\section*{The small-amplitude assumption in the thermal flip rate of an SRAM cell}

\textbf{Problem.} Near the retention limit of a symmetric SRAM cell, the differential mode $x$ is described by
\begin{equation}
\dot x=ex-bx^3+\xi(t),\qquad \langle\xi(t)\xi(t')\rangle=2D\,\delta(t-t'),
\label{eq:cubic}
\end{equation}
with positive coefficients $e$, $b$, $D$ and Gaussian noise $\xi$. The flip rate from one stable state is then
\begin{equation}
\Gamma_0=\frac{e}{\sqrt2\,\pi}\exp(-S_0),\qquad S_0=\frac{e^2}{4bD}\gg1 .
\label{eq:G0}
\end{equation}
Equation~\eqref{eq:cubic} assumes that the squared amplitude of the stored state, $y=e/b$, is small when $x$ is measured in thermal voltages. (a) Derive the drift and noise of a subthreshold cell. (b) Show where the assumption enters the rate. (c) Find the first correction in $y$. (d) Evaluate it for a supply 10 mV above the bistability limit.

\subsection*{(a) Drift and noise of the cell}

Take two identical cross-coupled inverters with matched transistors, supply $V_{DD}$, slope factor $n\ge1$ and a constant capacitance $C$ from each node to ground. Let $q$ be the elementary charge and $\phi=k_BT/q$. With node voltages $V_1$ and $V_2$, the model currents at node 1 are
\begin{equation}
\begin{aligned}
I_p&=I_0\exp\!\left(\frac{V_{DD}-V_2}{n\phi}\right)\left[1-\exp\!\left(-\frac{V_{DD}-V_1}{\phi}\right)\right],\\
I_n&=I_0\exp\!\left(\frac{V_2}{n\phi}\right)\left[1-\exp\!\left(-\frac{V_1}{\phi}\right)\right],
\end{aligned}
\label{eq:currents}
\end{equation}
and $C\dot V_1=I_p-I_n$. Node 2 follows by exchanging the indexes. Define $u_i=(V_i-V_{DD}/2)/\phi$ and
\begin{equation}
a=\frac1n,\quad m=1+a,\quad r=\exp\!\left(-\frac{V_{DD}}{2\phi}\right),\quad
N=\frac{C\phi}{q},\quad \tau=\frac{C\phi\,r^a}{2I_0}.
\end{equation}
The node equation becomes
\begin{equation}
\tau\dot u_1=-\sinh(au_2)-r\sinh(u_1-au_2).
\end{equation}
Its right side is odd in $(u_1,u_2)$, so the drift preserves $u_1+u_2=0$. We take as a premise that this common mode is held at zero. The differential mode $x=(u_1-u_2)/2$ then has the drift
\begin{equation}
f(x)=\frac{\sinh ax-r\sinh mx}{\tau}.
\label{eq:f}
\end{equation}

Each current in \eqref{eq:currents} is the difference of two one-way flows. Give each flow, of magnitude $I$, independent shot noise of correlation $qI\,\delta(t-t')$, taken as Gaussian and read in the It\^o sense. The four flows at a node sum to $(C\phi/\tau)(\cosh ax+r\cosh mx)$. Multiplying by $q/(C\phi)^2$ gives the noise strength of $u_1$ or $u_2$. Half the difference of two independent noises has half that strength, which we write as $2\mathcal D(x)$:
\begin{equation}
\mathcal D(x)=\frac{\cosh ax+r\cosh mx}{4N\tau}.
\label{eq:D}
\end{equation}
As a check, at zero supply ($r=1$) the linearised variance is $\mathcal D(0)/|f'(0)|=1/(2N)$, which is the equipartition value for a variance $k_BT/C$ on each node.

Expanding about the origin gives $f=ex-bx^3-cx^5+\dots$ and $\mathcal D=D(1+gx^2+\dots)$, with
\begin{equation}
\begin{gathered}
e=\frac{a-rm}{\tau},\qquad b=\frac{rm^3-a^3}{6\tau},\qquad c=\frac{rm^5-a^5}{120\,\tau},\\
D=\frac{1+r}{4N\tau},\qquad g=\frac{a^2+rm^2}{2(1+r)}.
\end{gathered}
\label{eq:coeff}
\end{equation}
All coefficients are taken at the actual supply. The origin is unstable for $r<a/m$, that is, above the bistability limit
\begin{equation}
V_c=2\phi\ln(1+n).
\end{equation}
Since $\sinh mx/\sinh ax$ rises monotonically from $m/a$ for $x>0$, the drift then has one pair of stable zeros, $\pm x_s$. To leading order in the excess supply $\Delta=V_{DD}-V_c$,
\begin{equation}
y\simeq\frac{3}{1+2a}\,\frac{\Delta}{\phi},\qquad
S_0\simeq\frac{3a(1+a)}{2(1+2a)^2}\,N\left(\frac{\Delta}{\phi}\right)^2 .
\label{eq:scaling}
\end{equation}

\subsection*{(b) Where the assumption enters}

For a probability density $P$, the Fokker--Planck current is
\begin{equation}
J=fP-\partial_x(\mathcal DP)=-\exp(-\Phi)\,\partial_x\!\left[\mathcal DP\exp\Phi\right],
\qquad \Phi(x)=-\int_0^x\frac{f}{\mathcal D}\,dx' .
\end{equation}
The function $\Phi$ has a maximum $\Phi(0)=0$ and minima $\Phi(\pm x_s)=-S$, where
\begin{equation}
S=\int_0^{x_s}\frac{f(x)}{\mathcal D(x)}\,dx .
\label{eq:S}
\end{equation}

For $S\gg1$, define the flip rate $\Gamma$ as the steady current divided by the population of the starting well. Give the left well its zero-current profile $P=K\exp(-\Phi)/\mathcal D$, with constant $K$, and put a sink, $P=0$, at $+x_s$. Integrating $J\exp\Phi$ at constant $J$ between the minima gives $K=J\int_{-x_s}^{x_s}\exp\Phi\,dx$. Hence
\begin{equation}
\frac1\Gamma=\int_{-x_s}^{x_s}\exp\Phi\,dx\;\int_{-\infty}^{0}\frac{\exp(-\Phi)}{\mathcal D}\,dx .
\label{eq:flux}
\end{equation}
At a zero of the drift, $\Phi''=-f'/\mathcal D$. Laplace's method therefore gives $[2\pi\mathcal D(0)/f'(0)]^{1/2}$ for the first integral and $[2\pi/(|f'(x_s)|\mathcal D(x_s))]^{1/2}\exp S$ for the second, so that
\begin{equation}
\Gamma=\frac{1}{2\pi}\left[f'(0)\,|f'(x_s)|\,\frac{\mathcal D(x_s)}{\mathcal D(0)}\right]^{1/2}\exp(-S).
\label{eq:rate}
\end{equation}

No expansion in $y$ has been made up to here. The assumption enters when $f$ is replaced by $ex-bx^3$ and $\mathcal D$ by $D$ over the whole path from the origin to $x_s$. Then $x_s^2=y$, $f'(0)=e$, $|f'(x_s)|=2e$ and $S=(ey/2-by^2/4)/D=S_0$, and \eqref{eq:rate} reduces to \eqref{eq:G0}.

\subsection*{(c) The first correction}

Put $x=\sqrt y\,z$ and $\kappa=c/b$. The drift and the noise become
\begin{equation}
f=e\sqrt y\left[z-z^3-\kappa yz^5+O(y^2)\right],\qquad
\mathcal D=D\left[1+gyz^2+O(y^2)\right].
\end{equation}
The quintic drift and the variation of the noise appear at the same order, so both must be kept. The stable zero moves to $z_s^2=1-\kappa y+O(y^2)$, and \eqref{eq:S} reads
\begin{equation}
S=4S_0\int_0^{z_s}\left\{z-z^3-y\left[\kappa z^5+g(z^3-z^5)\right]+O(y^2)\right\}dz .
\end{equation}
The upper limit differs from 1 by $O(y)$, and the integrand is $O(y)$ in that interval. Replacing $z_s$ by 1 thus changes the integral by $O(y^2)$. The square bracket integrates to $\kappa/6+g/12$, which gives
\begin{equation}
S=S_0\left[1-\frac{2\kappa+g}{3}\,y+O(y^2)\right].
\label{eq:S1}
\end{equation}

In the prefactor, $f'(0)=e$ is unchanged, while to first order
\begin{equation}
|f'(x_s)|=e\left(3z_s^2+5\kappa yz_s^4-1\right)=2e(1+\kappa y),\qquad
\frac{\mathcal D(x_s)}{\mathcal D(0)}=1+gy .
\end{equation}
The change of the exponent is proportional to $S_0y$, which can be large even when $y$ is small. We therefore expand the logarithm of \eqref{eq:rate}:
\begin{equation}
\boxed{\;\ln\frac{\Gamma}{\Gamma_0}=\frac{2\kappa+g}{3}\,S_0\,y+\frac{\kappa+g}{2}\,y+O(S_0y^2)\;}
\label{eq:result}
\end{equation}

By \eqref{eq:coeff}, $g>0$, and $b>0$ implies $c>0$ because $m>a$. Both corrections raise the rate: the quintic term weakens the drift that holds the state away from the origin, and the noise along the escape path exceeds its value at the origin.

For this cell, \eqref{eq:G0} therefore requires $S_0y\ll1$ as well as $S_0\gg1$. At fixed $n$, \eqref{eq:scaling} turns the two conditions into a window for the supply,
\begin{equation}
N^{-1/2}\ll\Delta/\phi\ll N^{-1/3}.
\end{equation}

\subsection*{(d) Size of the correction}

Take $T=300$ K and $\Delta=10$ mV, with the assumed model parameters $n=1.5$, $C=1$ fF and $I_0=100$ pA. The numbers below belong to this one-dimensional model cell.

The thermal voltage is $\phi=25.9$ mV, so $V_c=47.4$ mV and $V_{DD}=57.4$ mV. It follows that $r=0.330$, $N=161$ and $\tau=61.7$ ns. Equation~\eqref{eq:coeff} gives
\begin{equation}
e\tau=0.117,\quad b\tau=0.205,\quad ND\tau=0.332,\quad \kappa=0.167,\quad g=0.511,
\end{equation}
and hence $y=0.572$ and $S_0=8.14$. The product $S_0y=4.65$ exceeds 1, so the condition $S_0y\ll1$ is not met.

In \eqref{eq:S1}, the quintic drift lowers the barrier by 6.37\% and the variation of the noise lowers it by 9.75\%. In \eqref{eq:result}, the barrier term is 1.31 and the prefactor term is 0.194. The table compares the outcome with \eqref{eq:rate}, evaluated with the unexpanded functions \eqref{eq:f} and \eqref{eq:D}, for which $x_s=0.724$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Treatment & $S$ & $\ln(\Gamma/\Gamma_0)$ & $\Gamma/\Gamma_0$ & $\Gamma$ (s$^{-1}$)\\
\hline
Cubic drift, constant noise, \eqref{eq:G0} & 8.14 & 0 & 1 & 125\\
First correction, \eqref{eq:S1} and \eqref{eq:result} & 6.83 & 1.51 & 4.51 & 564\\
Unexpanded functions, \eqref{eq:rate} & 7.03 & 1.27 & 3.57 & 447\\
\hline
\end{tabular}
\end{center}

The first correction multiplies the flip rate by 4.5. The higher orders in $y$ take back 0.23 in the logarithm and leave a factor of 3.6. Numerical integration of \eqref{eq:flux}, without Laplace's method, gives 0.93 times the rate in the last row. At this supply the small-amplitude assumption thus causes a larger error than the large-barrier expansion.

The logarithm $\ln(\Gamma/\Gamma_0)$ is plotted against the excess supply $\Delta$ for the first correction \eqref{eq:result} and for \eqref{eq:rate} with the unexpanded functions, at $T=300$ K, $n=1.5$ and $C=1$ fF. Both curves rise steeply, mainly through the barrier term, since the prefactor term, drawn separately, stays small. They lie close together at the left, where $S_0\gg1$ no longer holds well, and the first correction increasingly overestimates the rate as $\Delta$ grows.

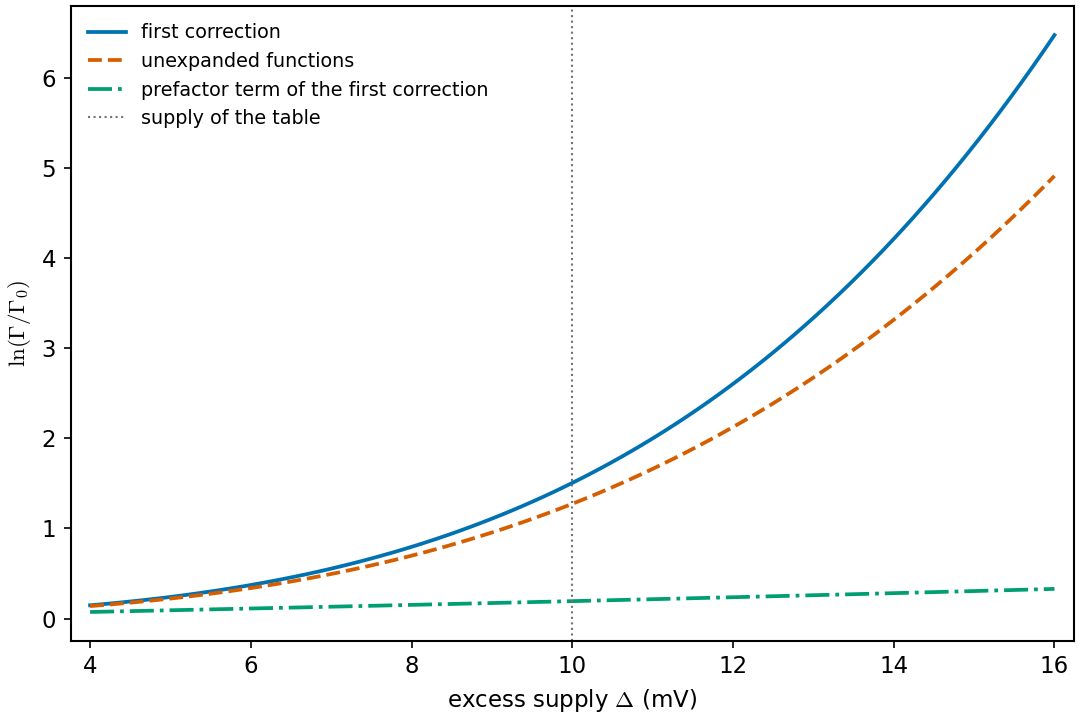

The ratio $\Gamma/\Gamma_0$ is independent of $I_0$, which sets the time scale. The quantities $y$, $\kappa$ and $g$ are independent of $C$, whereas $S_0$ and $S$ are proportional to it. Doubling $C$ at the same supply therefore leaves the fractional error of the barrier unchanged and raises the factor in the last row from 3.57 to 10.8.